Mixing a little $p^6$ into the $s^2p^4$ ($^1S$) state of an atom changes its specific mass shift, the part of the nuclear recoil energy that comes from correlated electron momenta. To second order in the mixing coefficient $c$, the change is $Au+Bu^2$, where $u=c/c_0$ and $c_0$ is the calculated coefficient. The simple formula keeps only $Au$, the interference between the two configurations. We call it good enough while the quadratic term is at most 10 % of the linear one. For Ne$^{2+}$ the limit can be found from the black curve in panel (a). Where it returns to zero, the two terms are equal in size; because their ratio grows in proportion to $u$, the 10 % limit lies at one tenth of that abscissa. The light-blue line in panel (b) meets the dotted line at the same place.

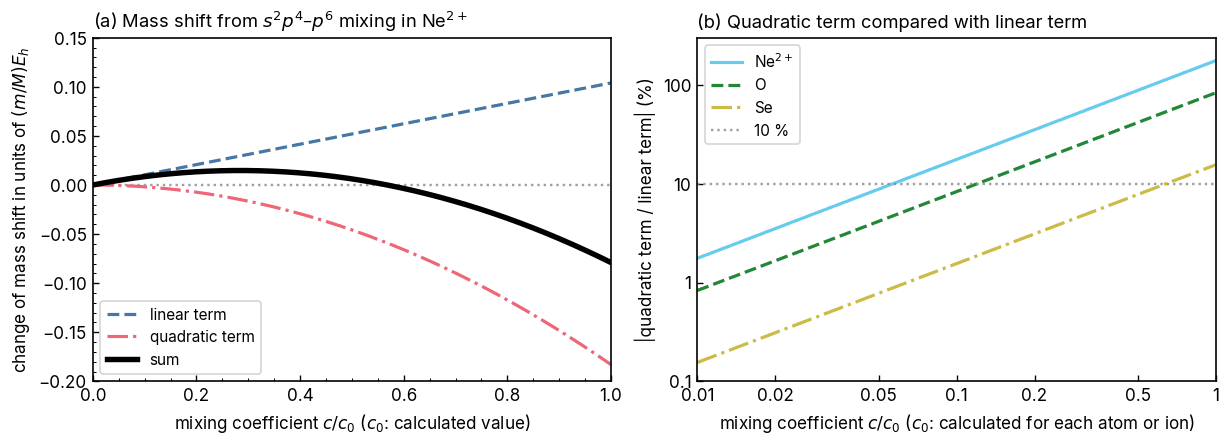

**Figure 1.** Effect of $s^2p^4$–$p^6$ mixing on the specific mass shift, from nonrelativistic calculations with frozen Hartree–Fock orbitals. (a) Linear term, quadratic term and their sum for Ne$^{2+}$, in units of $(m/M)E_h$ ($m$: electron mass; $M$: nuclear mass; $E_h$: Hartree energy). (b) Size of the quadratic term relative to the linear term for Ne$^{2+}$, O and Se, on logarithmic axes; the dotted line marks 10 %. In both panels $c$ is scaled by hand, and only $c/c_0=1$ is the calculated mixing.

The linear formula meets the criterion up to $u\approx0.12$ in O and $u\approx0.6$ in Se; below $u=0.05$ it does so for all three systems. The linear terms at $u=1$ differ by only about 10 % among them, so the wide spacing of the lines in panel (b) comes almost entirely from $B$. This coefficient compares the mass shifts of the two pure configurations. In O and Ne$^{2+}$, moving two electrons from $2s$ to $2p$ strengthens exchange with the $1s$ core, which lowers the shift by more than the lost $2s$–$2p$ exchange raises it: $B$ is negative. In Se, the gains and losses of exchange with the inner shells nearly cancel, and the lost $4s$–$4p$ exchange leaves a small positive $B$. The linear formula therefore overestimates the change in O but underestimates it in Se, a difference in sign that the absolute values in panel (b) do not show.

At the calculated mixing, the right-hand edge of panel (b), all three lines lie above 10 %. Se misses the criterion narrowly. In O the linear formula still gives the correct sign, but its $+0.095$ is reduced to $0.095-0.079=+0.016$, a sixth of the estimate. In Ne$^{2+}$ even the sign is wrong.